Problem: an 8 nm jog under lamellae on weak guides

I have a film of standing lamellae with period P = 48 nm on a chemical guide pattern. Seen from above, the lines run along y. At y = 0 every guide steps sideways by s = 8 nm, from x = −s/2 to x = +s/2 relative to its mean position. I want the relaxed path of one line across the jog.

Data for the model line:
- line stiffness K = 40 eV nm (assumed)
- pinning constant g = 0.01 meV/nm³ (assumed)
- placement tolerance δ = 1 nm (given)

Wanted:
(a) the shape u(y) and its length scale,
(b) the largest slope, and what it does to the spacing of the lines,
(c) the overshoot, and the length of line that is out of tolerance,
(d) the energy of the jog, and how it splits between bending and pinning.

Premises and conventions

I write u(y) for the sideways displacement of the line and u₀(y) for the guide: u₀ = −s/2 for y < 0 and +s/2 for y > 0. Primes are derivatives with respect to y. The energy per line, measured from a straight line on a straight guide, is

E = ∫ [ (K/2) u″² + (g/2)(u − u₀)² ] dy, over all y.

Both terms carry a factor 1/2, which fixes the meaning of K (energy × length) and g (energy / length³). All lines shift by the same u(y), so their spacing along x stays P. I leave out any energy of compression normal to the tilted lines, as well as thermal undulations. The guide is taken as infinitely long on both sides of the jog.

Solution

(a) Shape

Varying u gives, away from y = 0,

K u⁗ + g(u − u₀) = 0.

The pinning force jumps at y = 0 but stays finite. So u⁗ jumps there, while u, u′, u″ and u‴ are continuous.

E is strictly convex in u, so it has one minimiser. E is also unchanged when u(y) is replaced by −u(−y), so that minimiser is odd. An odd function with continuous u and u″ has u(0) = 0 and u″(0) = 0. These are my two conditions at the jog.

For y > 0 I set w = u − s/2 and b = [(g/K)/4]^(1/4). Then w⁗ = −4b⁴w. Trying exp(λy) gives λ⁴ = −4b⁴, hence λ = (±1 ± i)b. Finite energy removes the two growing solutions:

w = exp(−by) [A cos(by) + B sin(by)].

u(0) = 0 gives A = −s/2. Since w″(0) = −2b²B, the second condition gives B = 0. Therefore

u(y) = (s/2)[1 − exp(−by) cos(by)] for y > 0, and u(−y) = −u(y).

Numbers:
(g/K)/4 = [(0.01 meV/nm³)/(40 eV nm)]/4 = 6.25 × 10⁻⁸ nm⁻⁴
b = 0.0158 nm⁻¹
1/b = 63.2 nm, or 1.32 periods

Points along the relaxed line, at multiples of the half period:

y = 0: u = 0
y = P/2 = 24 nm: u = 1.46 nm
y = P = 48 nm: u = 2.64 nm
y = 2P = 96 nm: u = 3.95 nm
y = 3P = 144 nm: u = 4.27 nm

The guide itself sits at s/2 = 4.00 nm for all y > 0.

(b) Slope and spacing

Differentiating once, for y > 0,

u′ = (bs/2) exp(−by)[cos(by) + sin(by)].

Differentiating again,

u″ = −b²s exp(−by) sin(by).

So the extrema of u′ lie at by = nπ, with values (bs/2)(−1)ⁿ exp(−nπ). The largest in magnitude is n = 0, at the jog:

u′max = bs/2 = (0.0158 nm⁻¹)(8 nm)/2 = 0.0632

This is a tilt of 3.62°.

The tangents to neighbouring lines at y = 0 are parallel and a distance P apart along x. Their normal distance is P/√(1 + u′max²) = 47.90 nm, which is 0.096 nm less than P.

The slope also lets me check the use of u″ for the curvature. The full bending term, curvature² × arc length, is u″²(1 + u′²)^(−5/2) dy. On this profile it lies below u″² dy by at most 0.99%.

(c) Overshoot and tolerance

For y > 0, u′ first vanishes where cos(by) + sin(by) = 0, that is at by = 3π/4. There cos(by) = −1/√2, so the line passes beyond the guide by

Δ = (s/2) exp(−3π/4)/√2 = 0.268 nm, at y = 149 nm.

The placement error s/2 − u = (s/2) exp(−by) cos(by) falls steadily from s/2 at the jog to −Δ at this point. Each later extremum is smaller in magnitude than the one before by the factor exp(−π). Because Δ is below δ, the error stays within tolerance everywhere beyond its first crossing of δ. With t = by, that crossing solves

exp(−t) cos t = 2δ/s = 0.250, so t = 0.905.

Then y = t/b = 57.2 nm. Counting both sides of the jog, 114 nm of line is out of tolerance.

Where does the relaxed line stray from its guide by more than the tolerance? The plot shows u(y) and u₀(y) for s = 8 nm, K = 40 eV nm and g = 0.01 meV/nm³, with vertical lines where the placement error equals δ = 1 nm. Between these lines the path cuts the corner of the guide by more than δ, while the overshoot on either side stays within tolerance.

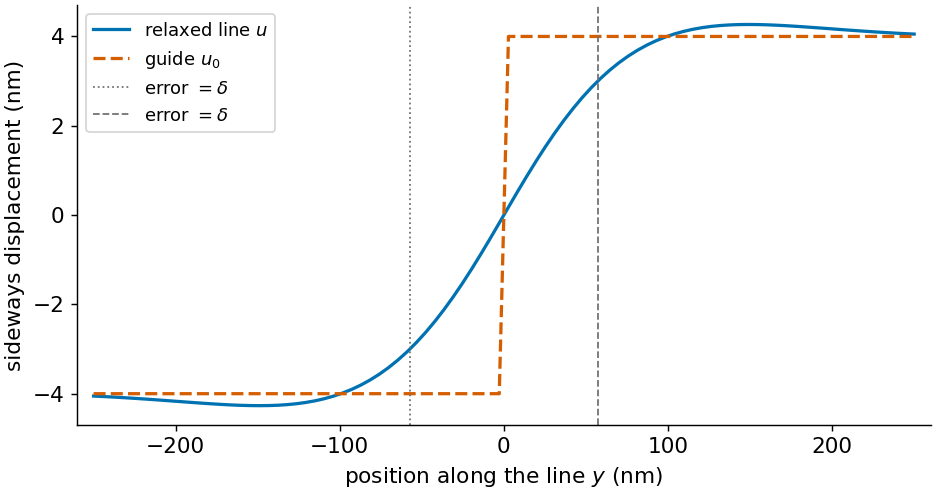

(d) Energy

Both halves of the line contribute equally. With t = by, the bending part is

E_bend = K ∫₀^∞ u″² dy = K b³s² ∫₀^∞ exp(−2t) sin²t dt = K b³s²/8,

since the integral is 1/8. The pinning part is

E_pin = g ∫₀^∞ (u − s/2)² dy = (g s²/(4b)) ∫₀^∞ exp(−2t) cos²t dt = (3/32) g s²/b,

since this integral is 3/8. Putting in g = 4b⁴K gives E_pin = (3/8) K b³s². The sum is

E = K b³s²/2.

Numbers:
E = (40 eV nm)(0.0158 nm⁻¹)³(8 nm)²/2 = 5.06 meV per line
E_bend = 1.26 meV
E_pin = 3.79 meV

I check this split by keeping the same form of profile but with a free inverse length c in place of b. Its energy is

E(c) = K c³s²/8 + (3/32) g s²/c.

Setting dE/dc = 0 gives c⁴ = (g/K)/4, so c = b, in agreement with the shape found in (a).

Consequences for the layout

At fixed K, b grows as g^(1/4). To halve the out-of-tolerance length I need 16 times the pinning constant, and I pay with twice the slope and 8 times the energy.

At fixed g and K, the energy goes as s². If I split the jog into two steps of s/2, each costs E/4 when it stands alone. The profile is linear in the guide displacement and each disturbance decays exponentially, so the cross terms vanish as the steps move far apart. The total then tends to E/2 = 2.53 meV per line, and the largest slope tends to half its former value, 0.0316.